# Tunnelling between two sites in an ohmic bath: from three modes to the $T^{2\alpha-1}$ law

A hydrogen atom trapped by an oxygen impurity in a normal-conducting niobium line is modelled here by two sites, L and R, with one state each. The excitations of the metal are modelled by harmonic oscillators. We find the hopping rate with one oscillator, then with three, then with a continuum. At each **Predict**, settle on an answer before reading on.

## 1. The model

With Pauli matrices for the two sites and boson operators $b_n$ for the modes,

$$H=-\frac{\hbar\Delta}{2}\sigma_x+\frac{\hbar\varepsilon}{2}\sigma_z+\sum_n\hbar\omega_n b_n^\dagger b_n+\frac{\sigma_z}{2}\sum_n\hbar\lambda_n\,(b_n+b_n^\dagger).$$

Here $\sigma_z=+1$ on L and $-1$ on R. The tunnelling amplitude $\Delta$, the bias $\varepsilon$ and the couplings $\lambda_n$ are angular frequencies. For $\varepsilon>0$ site L lies higher. The rate from L to R is $k_+$, the reverse rate is $k_-$, and $\beta=1/k_BT$. There are three premises:

1. The rates are taken to second order in $\Delta$, by Fermi's golden rule.
2. Before each hop the modes are in thermal equilibrium about the occupied site.
3. In the continuum limit the bath is ohmic at every temperature considered, with coupling strength $\alpha>0$ and cutoff $\omega_c$:

$$G(\omega)=\sum_n\lambda_n^2\,\delta(\omega-\omega_n)=2\alpha\,\omega\,e^{-\omega/\omega_c}.\tag{1}$$

**Predict.** Does the coupling change the energy difference between the sites?

**Answer.** No. Completing the square puts the equilibrium value of $b_n$ at $-\lambda_n/2\omega_n$ on L and at $+\lambda_n/2\omega_n$ on R. Both sites are lowered by the same amount, $\hbar\lambda_n^2/4\omega_n$. A hop moves the equilibrium of mode $n$ by $\lambda_n/\omega_n$, and we call the square of this shift $S_n=\lambda_n^2/\omega_n^2$.

## 2. One mode

At $T=0$ the oscillator's ground state on L is a coherent state of the oscillator on R. It contains $m$ quanta with the Poisson probability $p_m=e^{-S_1}S_1^m/m!$. The golden rule with matrix element $\hbar\Delta/2$ gives

$$k_+=\frac{\pi\Delta^2}{2}\sum_{m=0}^\infty p_m\,\delta(\varepsilon-m\omega_1).$$

Write each delta function as a Fourier integral. The sum becomes $\sum_m p_me^{-im\omega_1t}=\exp[-S_1(1-e^{-i\omega_1t})]$, and independent modes multiply such factors. At $T>0$ the Gaussian thermal average of a displacement operator (Bloch's identity) multiplies the real part of each exponent by $\coth(\hbar\beta\omega_n/2)$. The reverse hop changes the sign of $\varepsilon$ and leaves $S_n$ unchanged. Hence

$$k_\pm=\frac{\Delta^2}{4}\int_{-\infty}^{\infty}dt\;e^{\pm i\varepsilon t-Q(t)},\tag{2}$$

$$Q=Q'+iQ''=\sum_nS_n\Big[\coth\frac{\hbar\beta\omega_n}{2}\,(1-\cos\omega_nt)+i\sin\omega_nt\Big].\tag{3}$$

**Predict.** Can the lines of one mode follow a power law in the bias?

**Answer.** No. The ratio $p_{m+1}/p_m=S_1/(m+1)$ tends to zero, whereas the ratio of successive terms of a power law tends to one.

## 3. Three modes at zero temperature

Sample the spectrum (1) on a ladder $\omega_n=n\omega_0$, with $\lambda_n^2=G(\omega_n)\,\omega_0$. Then

$$S_n=\frac{2\alpha}{n}\,r^n,\qquad r=e^{-\omega_0/\omega_c}.$$

The bath accepts energies $N\hbar\omega_0$ with $N=0,1,2,\dots$. Let $w_N$ be the total probability of line $N$, so that $w_0=\exp(-\sum_nS_n)$.

**Predict.** In how many ways can the bath take up $3\hbar\omega_0$, and which modes take part?

**Answer.** There are three ways: one quantum in mode 3, one each in modes 1 and 2, or three in mode 1. Adding the products of Poisson probabilities for each of the first lines gives

$$\begin{aligned}
w_1/w_0&=S_1=2\alpha\,r,\\
w_2/w_0&=S_2+\tfrac12S_1^2=\frac{2\alpha(2\alpha+1)}{2}\,r^2,\\
w_3/w_0&=S_3+S_1S_2+\tfrac16S_1^3=\frac{2\alpha(2\alpha+1)(2\alpha+2)}{6}\,r^3.
\end{aligned}\tag{4}$$

A mode with $n>3$ stays in its ground state in these lines and contributes the common factor $e^{-S_n}$. Two sites and three modes, with $\Delta^2$ replaced by $\Delta^2\exp(-\sum_{n>3}S_n)$, therefore have the same lines as the infinite ladder up to $N=3$. This is our smallest model.

**Predict.** Continue the pattern in (4). For which $\alpha$ are all lines equally strong, apart from the cutoff factor $r^N$?

**Answer.** Put $z=e^{-i\omega_0t}$. For the infinite ladder $\sum_nS_nz^n=-2\alpha\ln(1-rz)$, so

$$e^{-Q}=\sum_Nw_Nz^N=\Big(\frac{1-r}{1-rz}\Big)^{2\alpha}.$$

The binomial series gives

$$w_N=(1-r)^{2\alpha}\,r^N\,\frac{\Gamma(N+2\alpha)}{\Gamma(2\alpha)\,N!},\qquad \frac{w_{N+1}}{w_N}=r\Big(1+\frac{2\alpha-1}{N+1}\Big).\tag{5}$$

Apart from $r^N$, the lines fall for $\alpha<1/2$, are equal for $\alpha=1/2$ and rise for $\alpha>1/2$. The combination $2\alpha-1$ is thus fixed by the three-mode weights (4).

### From lines to a rate

Average $k_+$ over a bias interval of width $\omega_0$ centred on line $N$:

$$\bar k_N=\frac{\pi\Delta^2}{2\omega_0}\,w_N.$$

Now let $\omega_0\to0$ at fixed $\varepsilon=N\omega_0>0$. Then $1-r\to\omega_0/\omega_c$, and Stirling's formula gives $\Gamma(N+2\alpha)/N!\to N^{2\alpha-1}$. The spacing cancels:

$$k_+(T=0)=\frac{\pi\Delta^2}{2\omega_c\,\Gamma(2\alpha)}\Big(\frac{\varepsilon}{\omega_c}\Big)^{2\alpha-1}e^{-\varepsilon/\omega_c}.\tag{6}$$

The uphill rate $k_-$ vanishes, because a bath in its ground state has no energy to give. Dividing the line average by (6) at the same bias gives

$$\frac{\bar k_N}{k_+}=\Big[\frac{(1-r)\,\omega_c}{\omega_0}\Big]^{2\alpha}\frac{\Gamma(N+2\alpha)}{\Gamma(N)\,N^{2\alpha}}.$$

For numbers, take the assumed parameters $\alpha$ = 0.05, $\hbar\Delta$ = 0.05 meV, $\hbar\omega_c$ = 100 meV and $\hbar\omega_0$ = 1 meV. All numerical results belong to this model and are not properties of niobium. The line with no energy transfer has $w_0$ = 0.631, and the next three are these:

| $N$ | $w_N/w_0$ | three modes, $\bar k_N$ (s⁻¹) | continuum (6) (s⁻¹) | ratio |
|---|---|---|---|---|
| 1 | 0.0990 | 3.73 × 10⁸ | 3.92 × 10⁸ | 0.951 |
| 2 | 0.0539 | 2.03 × 10⁸ | 2.08 × 10⁸ | 0.976 |
| 3 | 0.0374 | 1.41 × 10⁸ | 1.43 × 10⁸ | 0.984 |

The three-mode model lies below the continuum law by 4.9 percent at the first line and by 1.6 percent at the third.

## 4. Finite temperature

**Predict.** Does heating broaden the lines of the ladder into a smooth rate?

**Answer.** No. By (3), $Q$ has the period $2\pi/\omega_0$ at any temperature, so (2) remains a comb of delta functions. For the temperature law we keep the two sites and take $\omega_0\to0$ first.

The sum in (3) becomes an integral with weight $G(\omega)/\omega^2$. Expand $\coth(\hbar\beta\omega/2)=1+2\sum_{m\ge1}e^{-m\hbar\beta\omega}$ and use, for $s>0$,

$$\int_0^\infty\frac{d\omega}{\omega}\,e^{-s\omega}\,(1-e^{-i\omega t})=\ln\Big(1+\frac{it}{s}\Big).$$

The thermal terms need the real part of this integral. With $\tau=t/\hbar\beta$ and $\kappa=k_BT/\hbar\omega_c$,

$$Q'=\alpha\ln(1+\omega_c^2t^2)+2\alpha\sum_{m=1}^\infty\ln\Big[1+\frac{\tau^2}{(m+\kappa)^2}\Big],\qquad Q''=2\alpha\arctan\omega_ct.$$

Setting $\kappa\to0$ in the sum and using Euler's product for the hyperbolic sine gives the form for $k_BT\ll\hbar\omega_c$:

$$Q'=\alpha\ln(1+\omega_c^2t^2)+2\alpha\ln\frac{\sinh(\pi t/\hbar\beta)}{\pi t/\hbar\beta}.$$

For any $\kappa$, the Weierstrass product turns the sum into $\ln[\Gamma(1+\kappa)^2/|\Gamma(1+\kappa+i\tau)|^2]$. Since $1+i\omega_ct=(\kappa+i\tau)/\kappa$, the real and imaginary parts combine into

$$e^{-Q}=\Big[\frac{\kappa\,\Gamma(\kappa+i\tau)\,\Gamma(1+\kappa-i\tau)}{\Gamma(1+\kappa)^2}\Big]^{2\alpha}.\tag{7}$$

By Stirling's formula the modulus of (7) decays at long times as a power of $|t|$ times $e^{-\gamma|t|}$, where

$$\gamma=2\pi\alpha\,k_BT/\hbar.$$

The bath thus has a memory time $1/\gamma$. To use the rates for successive hops, with the bath back in equilibrium before each, we require $k_++k_-\ll\gamma$.

**Predict.** Read the power of $T$ at zero bias from (2) and (7), without integrating.

**Answer.** The integrand carries the factor $\kappa^{2\alpha}\propto T^{2\alpha}$, and $dt=\hbar\beta\,d\tau$ supplies $T^{-1}$. The rate scales as $T^{2\alpha-1}$, provided the remaining integral has a finite limit as $\kappa\to0$. The next step shows that it does.

### Doing the integral

The bracket in (7) has neither poles nor zeros in the strip $-1-\kappa<\operatorname{Im}\tau<\kappa$, and it decays at both ends. Cauchy's theorem lets us move the path to $\tau=u-i/2$ with $u$ real. The two gamma functions become complex conjugates, and their product is even in $u$. With $x=\hbar\beta\varepsilon$,

$$k_\pm=\frac{\Delta^2\hbar\beta}{4}\,e^{\pm x/2}\int_{-\infty}^\infty du\,\cos(xu)\Big[\frac{\kappa\,|\Gamma(\tfrac12+\kappa+iu)|^2}{\Gamma(1+\kappa)^2}\Big]^{2\alpha}.\tag{8}$$

Both rates contain the same integral, so detailed balance, $k_+/k_-=e^{\hbar\beta\varepsilon}$, holds for any cutoff.

Now take the scaling limit, $\kappa\to0$ at fixed $x$, keeping the prefactor $\kappa^{2\alpha}$. This adds the premises $k_BT\ll\hbar\omega_c$ and $|\varepsilon|\ll\omega_c$. The reflection formula gives $|\Gamma(\tfrac12+iu)|^2=\pi/\cosh\pi u$. The substitution $v=1/(1+e^{-2\pi u})$ then produces Euler's beta integral:

$$\int_{-\infty}^\infty du\,e^{ixu}\Big(\frac{\pi}{\cosh\pi u}\Big)^{2\alpha}=(2\pi)^{2\alpha-1}\,\frac{|\Gamma(\alpha+ix/2\pi)|^2}{\Gamma(2\alpha)}.$$

Inserting this into (8) gives the general result:

$$\boxed{k_\pm=\frac{\Delta^2}{4\omega_c}\Big(\frac{\hbar\beta\omega_c}{2\pi}\Big)^{1-2\alpha}\frac{|\Gamma(\alpha+i\hbar\beta\varepsilon/2\pi)|^2}{\Gamma(2\alpha)}\,e^{\pm\hbar\beta\varepsilon/2}}\tag{9}$$

At zero bias both rates equal

$$k_0=\frac{\Delta^2}{4\omega_c}\,\frac{\Gamma(\alpha)^2}{\Gamma(2\alpha)}\Big(\frac{2\pi k_BT}{\hbar\omega_c}\Big)^{2\alpha-1}.\tag{10}$$

## 5. Comparing the ladder with the general result

**Predict.** What remains of (9) as $T\to0$ at fixed $\varepsilon>0$?

**Answer.** Put $y=x/2\pi$. For large $y$, Stirling's formula gives $|\Gamma(\alpha+iy)|^2\to2\pi y^{2\alpha-1}e^{-\pi y}$. In $k_+$ the exponentials cancel, and so do the powers of $\beta$:

$$k_+\to\frac{\pi\Delta^2}{2\omega_c\,\Gamma(2\alpha)}\Big(\frac{\varepsilon}{\omega_c}\Big)^{2\alpha-1}.$$

This is the ladder result (6), including its prefactor, with $e^{-\varepsilon/\omega_c}$ replaced by one as the scaling limit requires.

The case of equal lines, $\alpha=1/2$, gives a second comparison. The reflection formula reduces (9) to

$$k_\pm=\frac{\pi\Delta^2}{2\omega_c}\,\frac{1}{1+e^{\mp\hbar\beta\varepsilon}}.$$

The sum $k_++k_-$ then depends on neither bias nor temperature. The coupling that makes the three-mode lines equal also removes the temperature dependence of $k_0$.

## 6. The hydrogen model from 10 K upward

Keep the assumed $\alpha$, $\Delta$ and $\omega_c$, and compare zero bias with $\hbar\varepsilon$ = 2 meV.

**Predict.** Does heating speed up or slow down the hopping? Is the answer the same with and without the bias?

**Answer.** The table gives $k_0$ from (10) and the biased rates from (9). Its third column is the finite-cutoff integral (8) at zero bias, evaluated numerically and divided by (10).

| $T$ (K) | $k_0$ (s⁻¹) | (8)/(10) | biased $k_+$ (s⁻¹) | biased $k_-$ (s⁻¹) |
|---|---|---|---|---|
| 10 | 5.22 × 10⁹ | 1.002 | 2.45 × 10⁸ | 2.41 × 10⁷ |
| 20 | 2.80 × 10⁹ | 1.004 | 3.24 × 10⁸ | 1.02 × 10⁸ |
| 40 | 1.50 × 10⁹ | 1.008 | 4.48 × 10⁸ | 2.51 × 10⁸ |
| 80 | 8.03 × 10⁸ | 1.016 | 5.00 × 10⁸ | 3.74 × 10⁸ |

Without bias, heating slows the hopping. The exponent is $2\alpha-1$ = −0.90, so each doubling of $T$ multiplies $k_0$ by 0.536. The finite cutoff raises the rate by 1.6 percent at 80 K and by less at the lower temperatures. The largest value of $(k_++k_-)/\gamma$ in the table is 0.025, so the condition on the memory time is met.

With the bias, heating speeds up the hopping from each row to the next. To see why, use $\Gamma(1+\alpha+iy)=(\alpha+iy)\,\Gamma(\alpha+iy)$ and $y=\alpha\varepsilon/\gamma$ in (9):

$$\frac{k_\pm}{k_0}=\frac{1}{1+\varepsilon^2/\gamma^2}\;\frac{|\Gamma(1+\alpha+iy)|^2}{\Gamma(1+\alpha)^2}\;e^{\pm x/2}.$$

The first factor is a Lorentzian in the bias, with half-width $\gamma$. Between 10 K and 80 K, $\hbar\gamma$ grows from 0.271 meV to 2.17 meV, and the Lorentzian rises from 0.0180 to 0.540. For both rates, that rise outweighs the fall of the product of $k_0$ and the other two factors. All three factors on the right tend to one when $|\varepsilon|\ll\gamma$ and $\hbar|\varepsilon|\ll k_BT$, and under these conditions a biased pair of sites also follows the $T^{2\alpha-1}$ law.

The Lorentzian factor thus sets where the biased rates (9) join the zero-bias law (10), as the plot against temperature shows for $\alpha$ = 0.05, $\hbar\Delta$ = 0.05 meV, $\hbar\omega_c$ = 100 meV and a bias of $\hbar\varepsilon$ = 2 meV. On logarithmic axes $k_0$ is a straight line of slope $2\alpha-1$. The biased rates first rise, pass through broad maxima on either side of 74 K, where $\gamma=\varepsilon$, and then fall as they approach that line from below.

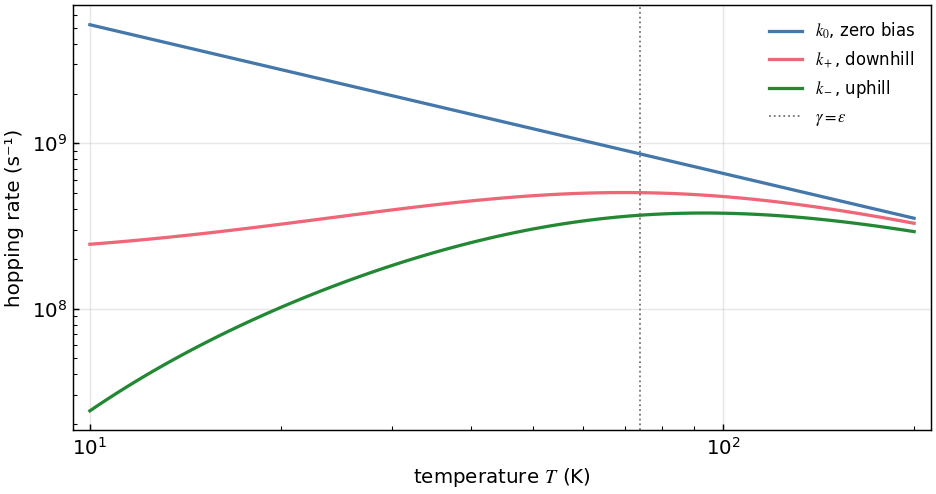

